# Optimum cooling time after neutron activation of a wafer

## Statement

A wafer is irradiated with neutrons, left to cool for a time $t$, and then counted for a fixed duration $\tau$. The time $t$ runs from the end of irradiation to the start of the count. In the energy window of one weak gamma line, the expected count rates at time $u$ after irradiation are

$$
r_s(u)=s\,e^{-\lambda_a u},\qquad r_b(u)=B\,e^{-\lambda_m u}+b .
$$

Here $s$ is the initial rate of the line, $B$ is the initial background rate from the activated matrix, and $b$ is a constant background rate. All three are positive and refer to detected counts in the window. The decay constants $\lambda_a$ of the analyte and $\lambda_m$ of the matrix activity are positive and are related to the half-lives by $H_a=\ln 2/\lambda_a$ and $H_m=\ln 2/\lambda_m$.

**Result.** For a short count of a weak line, let

$$
\lambda_m>2\lambda_a,\qquad A\equiv\frac{B(\lambda_m-2\lambda_a)}{2\lambda_a b}>1 .
$$

Then the signal-to-noise ratio has one maximum on $t\ge 0$, at

$$
\boxed{\,t^*=\frac{1}{\lambda_m}\ln\frac{B(\lambda_m-2\lambda_a)}{2\lambda_a b}\,}
$$

In terms of half-lives,

$$
t^*=\frac{H_m}{\ln 2}\,\ln\!\left[\frac{B}{b}\left(\frac{H_a}{2H_m}-1\right)\right].
$$

If either condition fails, the best cooling time is $t=0$.

## Premises

1. **Counting statistics.** The counts in the window follow a Poisson distribution, so their variance equals their mean. The expected background is known and is subtracted without adding variance.
2. **Weak line.** The ratio $s/b$ is small, and the noise is taken to leading order in it.
3. **Short count.** Both $\lambda_a\tau$ and $\lambda_m\tau$ are small, so the rates are evaluated at the start of the count. This premise is removed in a later section.
4. **Fixed procedure.** The irradiation, the counting geometry, the window and $\tau$ stay the same while $t$ is varied. Dead time and pile-up are excluded from the model.

## Proof

### The quantity to be maximised

Let $N_s$ and $N_b$ be the expected line and background counts. The total variance is $N_s+N_b$, so the signal-to-noise ratio is

$$
\frac{N_s}{\sqrt{N_s+N_b}}=\frac{N_s}{\sqrt{N_b}}\,\frac{1}{\sqrt{1+N_s/N_b}} .
$$

For $t\ge0$ the line supplies at most $s\tau$ counts and the background more than $b\tau$. Hence $N_s/N_b<s/b$ at every cooling time. To leading order in $s/b$ the last factor is one, and the quantity to be maximised is $Q=N_s/\sqrt{N_b}$.

For a short count, $N_s=s\tau e^{-\lambda_a t}$ and $N_b=\tau(Be^{-\lambda_m t}+b)$. Therefore

$$
Q(t)=\frac{s\sqrt{\tau}\,e^{-\lambda_a t}}{\sqrt{B e^{-\lambda_m t}+b}} .
$$

### The stationary point

The logarithm is strictly increasing, so $Q$ and $\ln Q$ have the same maximum. Taking the logarithm gives

$$
\ln Q=\ln(s\sqrt{\tau})-\lambda_a t-\tfrac12\ln\!\left(Be^{-\lambda_m t}+b\right).
$$

Define the matrix share of the background as

$$
p(t)=\frac{Be^{-\lambda_m t}}{Be^{-\lambda_m t}+b}.
$$

Differentiation then gives

$$
\frac{d\ln Q}{dt}=-\lambda_a+\frac{\lambda_m}{2}\,p(t).
$$

The first term is the relative loss of signal per unit time. The second is the relative reduction of noise, which carries the factor one half because noise is the square root of the background. The derivative vanishes when

$$
p(t^*)=\frac{2\lambda_a}{\lambda_m}=\frac{2H_m}{H_a}.
$$

Write $X=Be^{-\lambda_m t^*}$. The condition becomes $\lambda_m X=2\lambda_a(X+b)$, and collecting the terms in $X$ gives

$$
X(\lambda_m-2\lambda_a)=2\lambda_a b,
\qquad
Be^{-\lambda_m t^*}=\frac{2\lambda_a b}{\lambda_m-2\lambda_a}.
$$

Both sides are positive when $\lambda_m>2\lambda_a$. Dividing by $B$, taking logarithms and dividing by $-\lambda_m$ yields the boxed formula.

### Why it is the maximum

Dividing numerator and denominator by $Be^{-\lambda_m t}$ gives

$$
p(t)=\frac{1}{1+(b/B)e^{\lambda_m t}},
$$

which decreases strictly from $B/(B+b)$ at $t=0$ towards zero. The derivative of $\ln Q$ therefore also decreases strictly, and it tends to $-\lambda_a<0$. Its initial value is positive exactly when

$$
\frac{\lambda_m B}{B+b}>2\lambda_a
\quad\Longleftrightarrow\quad
B(\lambda_m-2\lambda_a)>2\lambda_a b .
$$

This inequality is equivalent to the two stated conditions together. When it holds, $Q$ rises up to $t^*$ and falls afterwards, so $t^*$ is the unique maximum.

When it fails, the derivative is zero or negative at $t=0$ and negative for every $t>0$. Then $Q$ falls from the start, and the best choice is $t=0$. This completes the proof. $\square$

## Consequences

**Peak value.** At the optimum the background rate is $b/(1-p^*)$, with $p^*=2\lambda_a/\lambda_m$, and $e^{-\lambda_a t^*}=A^{-\lambda_a/\lambda_m}$. Hence

$$
Q(t^*)=s\sqrt{\frac{\tau}{b}}\;\sqrt{1-\frac{2\lambda_a}{\lambda_m}}\;A^{-\lambda_a/\lambda_m}.
$$

**Dependence on the rates.** The optimum does not contain $s$, so it can be set without knowing the impurity content. Doubling $B/b$ adds $\ln 2/\lambda_m=H_m$ to $t^*$, which is one matrix half-life.

**Error in timing.** Let the count start at $t^*+\delta$, with $t^*+\delta\ge0$. The line rate changes by $e^{-\lambda_a\delta}$, and the matrix part of the background by $e^{-\lambda_m\delta}$. Therefore

$$
\frac{Q(t^*+\delta)}{Q(t^*)}=
\frac{e^{-\lambda_a\delta}}{\sqrt{p^*e^{-\lambda_m\delta}+1-p^*}} .
$$

Since $dp/dt=-\lambda_m p(1-p)$, the curvature at the maximum is

$$
\left.\frac{d^2\ln Q}{dt^2}\right|_{t^*}
=-\frac{\lambda_m^2}{2}p^*(1-p^*)
=-\lambda_a(\lambda_m-2\lambda_a).
$$

## Count of finite duration

Without the short-count premise, the rates are integrated from $t$ to $t+\tau$:

$$
N_s=s e^{-\lambda_a t}\,\frac{1-e^{-\lambda_a\tau}}{\lambda_a},\qquad
N_b=\tau\left(gB e^{-\lambda_m t}+b\right),\qquad
g=\frac{1-e^{-\lambda_m\tau}}{\lambda_m\tau}.
$$

The factor multiplying $e^{-\lambda_a t}$ in $N_s$ does not depend on $t$. The maximisation is therefore the same as before, with $B$ replaced by $gB$. If $\lambda_m>2\lambda_a$ and $gA>1$, the best start is

$$
t_\tau=t^*+\frac{\ln g}{\lambda_m}.
$$

The shift can be bounded. Because $1-e^{-z}<z$ for $z>0$, $g<1$. With $y=\lambda_m\tau/2$, factoring out $e^{-y}$ gives

$$
g=e^{-y}\,\frac{\sinh y}{y},
$$

and $\sinh y>y$ for $y>0$, so $g>e^{-\lambda_m\tau/2}$. Together these bounds give

$$
t^*-\frac{\tau}{2}<t_\tau<t^* .
$$

The count should thus start before $t^*$, by less than half its duration. As $\tau\to0$ the shift vanishes and the short-count result is recovered.

## Numerical illustration: ⁵⁹Fe in GaAs

Consider a model GaAs wafer containing a trace of iron. The weak line is assigned to ⁵⁹Fe and the late matrix activity to ⁷⁶As. The model contains no other decaying background. Its half-lives and rates are assumed round parameters, so the results belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| Half-life $H_a$ of ⁵⁹Fe | 3.9 × 10⁶ s | assumed |
| Half-life $H_m$ of ⁷⁶As | 9.5 × 10⁴ s | assumed |
| Initial matrix rate $B$ | 2 × 10⁵ s⁻¹ | assumed |
| Constant rate $b$ | 2 s⁻¹ | assumed |
| Initial line rate $s$ | 0.1 s⁻¹ | assumed |
| Count duration $\tau$ | 7200 s | given |

**Step 1: conditions.** The decay constants are $\lambda_a=$ 1.78 × 10⁻⁷ s⁻¹ and $\lambda_m=$ 7.30 × 10⁻⁶ s⁻¹. Their ratio $\lambda_m/\lambda_a$ is 41.1, which exceeds 2. The logarithm's argument is $A=$ 1.95 × 10⁶, which exceeds 1. The line is weak, with $s/b=$ 0.0500.

**Step 2: optimum.** The short-count formula gives

$t^*=$ 1.99 × 10⁶ s, or **23.0 days**.

At this time the matrix supplies a fraction 0.0487 of the background.

**Step 3: finite duration.** For the given count, $g=$ 0.9742. The best start moves earlier by 3580 s, to 22.9 days after irradiation.

**Step 4: signal-to-noise ratio.** A count started at $t_\tau$ has $N_s=$ 506 expected line counts and $N_b=$ 1.51 × 10⁴ expected background counts. This gives $Q=N_s/\sqrt{N_b}=$ 4.11. Retaining the variance of the line itself gives $N_s/\sqrt{N_s+N_b}=$ 4.05. The same count started at $t=0$ would have $Q=$ 0.0192, so cooling improves $Q$ by a factor of 214.

**Step 5: timing error.** In the short-count formula, starting 5 days before $t^*$ leaves a fraction 0.747 of the peak $Q$, while starting 5 days after it leaves 0.948. In this model, a delay of 5 days costs less than an equally large advance.

The cooling time $t$ is varied in the plot of $Q=N_s/\sqrt{N_b}$, with the count duration fixed at $\tau=$ 7200 s and the half-lives and rates as in the table. The ratio climbs steeply to its maximum at $t_\tau$, marked by the vertical line, and falls more slowly afterwards.

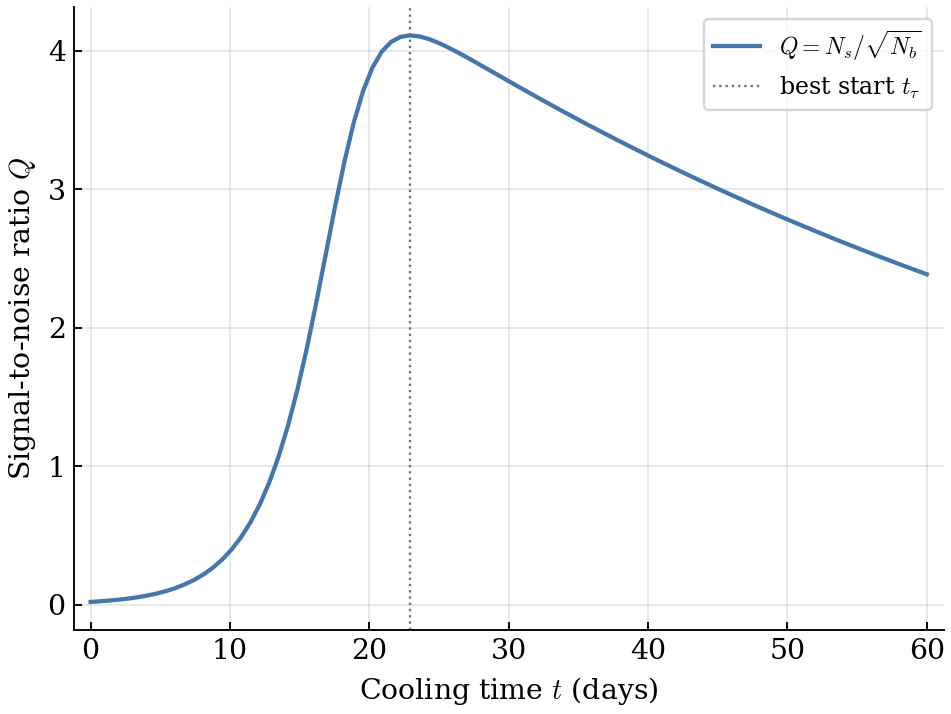

